Detection limit of a particle counter with false counts

THE TERMS

On "false counts". An optical monitor in a vacuum line records a count when a light pulse crosses its discriminator level. The pulse may come from a particle in the beam or from a flash of the plasma, and the two kinds are taken to be indistinguishable. Particles and flashes arrive as independent Poisson streams of constant rate. Each event gives at most one count, independently of the others, and there is no dead time. If flashes occur at rate f and each is counted with probability p, the mean background in the counting time t is B = pft. "Well known" means that this mean is treated as free of error, while the number of false counts in a single run still fluctuates.

On "examined volume". Particles of number concentration C cross a sensing area A at right angles with a common speed u. Those that cross during t occupy the volume V = Aut, so C refers to volume under the conditions in the line. Let the efficiency E be the probability that a crossing particle is counted. The mean excess over background is then N = EVC, and the mean total count is μ = B + N.

On "detection limit". Fix a risk r = 0.05. The alarm threshold is chosen so that, with no particles present, a false alarm has probability r. The detection limit N_D is the mean excess at which the count fails to reach that threshold with the same probability r. Let Φ be the standard normal distribution function and φ its density. High counts raise the alarm and low counts do not, so each risk is a single tail, and the quantile needed is z = 1.645, defined by Φ(z) = 1 − r. The result to be derived is

N_D = z² + 2z√B = 2.71 + 3.29√B,   C_D = N_D/(EV).   (1)

ROUTE 1: THE COUNT IN A FIXED TIME

On why missed events leave the count Poisson. Let j events arrive, with j Poisson distributed with mean a, and let each be counted with probability p. One event contributes the factor 1 − p + ps to the generating function in the variable s. The counted number therefore has the generating function

Σⱼ exp(−a) (aʲ/j!) (1 − p + ps)ʲ = exp[ap(s − 1)],

which is that of a Poisson variable with mean ap. The same holds for the particles, with E in place of p. Generating functions of independent counts multiply, so the total count n obeys ⟨sⁿ⟩ = exp[μ(s − 1)], where ⟨ ⟩ denotes the mean. Thus n is Poisson distributed, with mean μ and variance μ.

On "normal approximation". Standardize the count as x = (n − μ)/√μ and put s = exp(θ/√μ). Then

ln⟨exp(θx)⟩ = μ[exp(θ/√μ) − 1] − θ√μ = θ²/2 + θ³/(6√μ) + …

For large μ the right side tends to θ²/2, the value for a standard normal variable. Route 1 accordingly replaces n by a continuous normal variable. Write its variance as σ₀² + N, where σ₀² = B is the variance of the background.

On the threshold. With N = 0 the count has mean B and standard deviation σ₀. It exceeds

n_c = B + zσ₀   (2)

with probability r. This threshold is not yet the detection limit: a normal variable whose mean equals n_c falls below it in half of all runs.

On the second condition. For the miss probability to fall to r, the mean must lie z standard deviations above n_c. The standard deviation here is that of the count with particles present:

n_c = B + N_D − z√(σ₀² + N_D).   (3)

Equating (2) and (3) gives N_D − zσ₀ = z√(σ₀² + N_D). On squaring, the terms z²σ₀² cancel and leave

N_D² − 2zσ₀N_D = z²N_D.

The root N_D = 0 is produced by the squaring, since it would require −zσ₀ = zσ₀. The other root satisfies the unsquared equation:

N_D = z² + 2zσ₀.   (4)

With σ₀ = √B this is the first part of (1), and N = EVC gives the second.

On where the constant comes from. If the standard deviation in (3) were kept at σ₀, the solution would be 2zσ₀. The term z² is therefore the allowance for the counting noise of the particles themselves.

ROUTE 2: THE WAIT FOR THE ALARM

On changing the random variable. Let the alarm be raised by k or more counts within t. This is the same event as the arrival of the kth count before t, so the problem can be solved with arrival times instead of the distribution of n.

In a short interval dt a count occurs with probability (pf + ECAu)dt = (μ/t)dt, independently of the past. The gaps between counts are therefore independent and exponentially distributed. Measure time by τ, in units of the mean gap t/μ. Each gap then has the density exp(−τ), and the run ends at τ = μ. The sum of k gaps has the density

ρₖ(τ) = τᵏ⁻¹ exp(−τ)/(k − 1)!.

This is true for k = 1. It follows for each further k by convolution, because the integral of ρₖ(v) exp[−(τ − v)] over v from 0 to τ equals τᵏ exp(−τ)/k!. The alarm probability is

P(k, μ) = ∫ ρₖ(τ) dτ, taken from 0 to μ.   (5)

The concentration enters through the upper limit and not through the integrand. The two risks are thus the two tails of one fixed density, cut at B and at B + N_D.

On why square roots are the natural scale. Substitute τ = w². The density of w is proportional to exp g(w), with

g(w) = (2k − 1) ln w − w².

The derivative g′ = (2k − 1)/w − 2w vanishes at w₀ = √(k − ½). The curvature there is

g″(w₀) = −(2k − 1)/w₀² − 2 = −4,

whatever the value of k. For large k, Laplace's method replaces g by its parabola at the maximum. Then w is normal with mean w₀ and standard deviation ½, and (5) becomes

P(k, μ) ≈ Φ(2(√μ − w₀)).   (6)

On eliminating the threshold. Treat k as continuous, with Γ(k) in place of (k − 1)!. By (6), the conditions P(k, B) = r and P(k, B + N_D) = 1 − r read

√B = w₀ − z/2,   √(B + N_D) = w₀ + z/2.

Subtraction removes w₀:

√(B + N_D) = √B + z.

The detectable mean lies a fixed step z above the background on the square-root scale. Squaring gives N_D = z² + 2z√B, and division by EV gives C_D. This is (1) again, obtained without (2) or (3).

On whether the constant deserves to be kept. Route 2 puts the boundary between no alarm and alarm at k − ½ = w₀² = B + z√B + z²/4. This lies z²/4 above the n_c of route 1, a difference of the same order as the constant in (1). The next term of g shows why the constant is nevertheless significant. With y = 2(w − w₀) and g‴(w₀) = 4/w₀,

g = g(w₀) − y²/2 + y³/(12w₀) + terms of order 1/w₀².

To first order in 1/w₀ the density of y is φ(y)[1 + y³/(12w₀)]. The added term is odd and leaves the normalization unchanged. Integration gives the distribution function

Φ(y) − φ(y)(y² + 2)/(12w₀).

Both quantiles, y = −z and y = +z, therefore move up by the same amount (z² + 2)/(12w₀), which cancels in their difference. The remaining error in √(B + N_D) − √B is of order 1/w₀², that is, of order 1/B. The error in N_D is then of order 1/√B. For equal risks and a threshold whose false-alarm probability equals r, both terms of (1) thus belong to the expansion for large B.

As a numerical check, take k = 100. Solving (5) for the two risks gives B = 84.14 and N_D = 32.86, while (1) gives 32.88 for that background.

How large must the background be for (1) to hold? The plot compares (1), with and without its constant, with exact solutions of (5) for selected whole thresholds from k = 1 to k = 100, each at the background for which its false-alarm probability equals r = 0.05. Formula (1) is 17 percent too high at k = 1 and already close to the exact points at a background of a few counts, whereas 2z√B alone stays below them throughout.

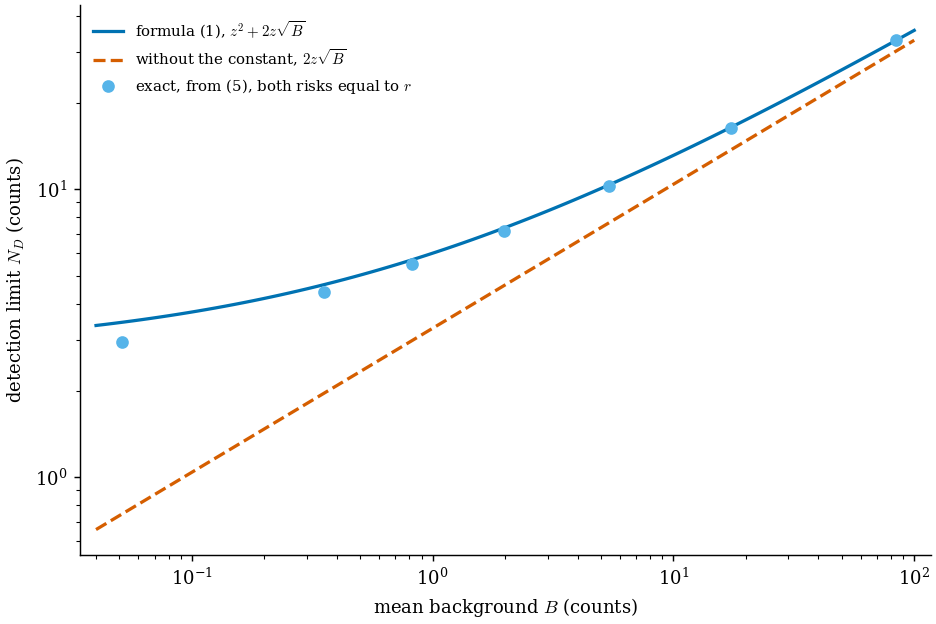

WHAT EACH ROUTE ASSUMES

On the shared premises. Both routes take B, E and V as known, the two risks as equal and B as large. Both fix the threshold before the run and let it vary continuously. Both take the flash rate to be the same with and without particles, so that B cancels from the excess.

On route 1. Equation (4) rests on a normal count with variance σ₀² + N. The Poisson law of the background was used to justify the normal shape and to set σ₀² = B, so (4) also covers other backgrounds that are close to normal.

Suppose, for example, that each counted flash produces a burst of m counts and that many flashes are counted per run. The mean background is B = mpft and its variance is m²pft = mB. Hence N_D = z² + 2z√(mB).

Suppose instead that the counts are single, but one independent particle-free run of the same length is subtracted in place of the known mean. The difference has mean N and variance 2B + N. With the threshold set from σ₀² = 2B, equation (4) gives N_D = 2.71 + 4.65√B.

On route 2. This route makes no normal approximation to the count and applies one to the square root of the waiting time instead. It needs independent exponential gaps, a premise that bursts violate. In return, (5) holds for every whole k ≥ 1 and every B, because large k is first used in (6).

At B = 0 a single count can serve as the alarm, with no false alarms, and (5) gives P(1, μ) = 1 − exp(−μ). The detection limit is then −ln r = 3.00. Formula (1), taken outside its premise of large B, gives 2.71, and at that mean the miss probability is 6.7 percent instead of 5 percent.

On the continuous threshold, tested on a model monitor. Assume a flash rate f = 2 s⁻¹, a probability p = 0.02, an area A = 20 mm², a speed u = 5 m/s and an efficiency E = 0.5. A counting time t = 600 s gives B = 24 and V = 0.0600 m³. Equation (1) yields N_D = 18.8 and C_D = 627 m⁻³.

Equation (2) gives n_c = 32.1, and the smallest whole count above it is k = 33. By (5), this threshold has a false-alarm probability of 4.67 percent, and a threshold one count lower would have 6.78 percent. At the mean excess given by (1), the miss probability with threshold k is 5.25 percent. Bringing it down to r takes a mean excess of 19.0. With a whole-number threshold and neither risk above r, the detection limit of the model monitor is therefore 633 m⁻³, which is 0.85 percent above the value from (1).